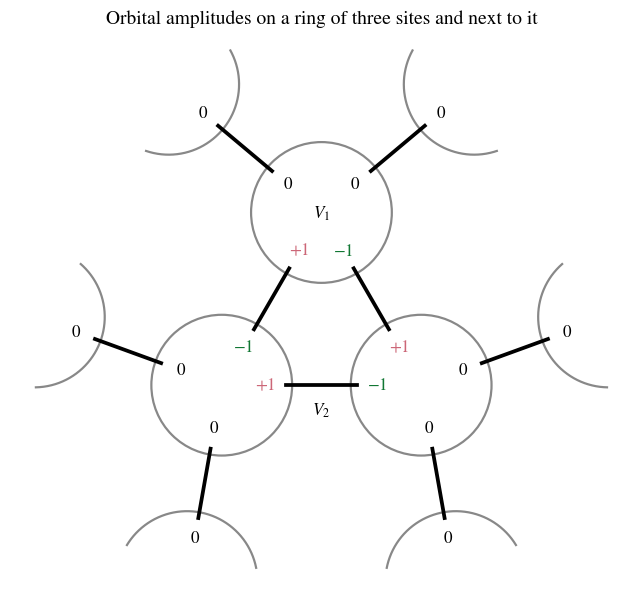

Hi Nasrin,

You asked how many shells of neighbours your cluster needs before the energy of this three-ring state converges. None: keep the three full circles and cut at the six outward bonds. The level is at 6.3 eV, measured from the energy of a single orbital.

Most of us expect a state on a few sites of a connected network to leak away unless disorder or weak bonds hold it in. Here the outward bonds can be just as strong as the ring bonds, and still nothing gets out.

To see why, choose an outward-pointing orbital in any full circle. The coupling $V_1$ feeds it from the other three orbitals of its site, so add up their amplitudes. Then look across its bond to see what $V_2$ brings in from the neighbour. The total drive is zero, so the orbital stays empty and passes nothing on. It is interference within each site that confines the state.

For the energy, pick any orbital marked $+1$. Read the amplitude of the other occupied orbital in its circle, which multiplies $V_1$, and that of its partner across the bond, which multiplies $V_2$. With those two signs,

$$E=-V_1-V_2=1.8+4.5=6.3\ \text{eV}$$

for our rough silicon-like couplings, $V_1=-1.8$ eV and $V_2=-4.5$ eV.

The strength of the outward bonds never enters, so you can weaken or even remove them without moving this level. The three ring bonds do have to stay equal for this pattern to survive.

Two cautions. The small cluster is safe for this state only; levels with amplitude on the outward orbitals will notice the cut. And the confinement is exact because the model has just these two couplings. If you add the other $s$ and $p$ couplings between neighbouring atoms, test the cluster size again.

Best,
Tomasz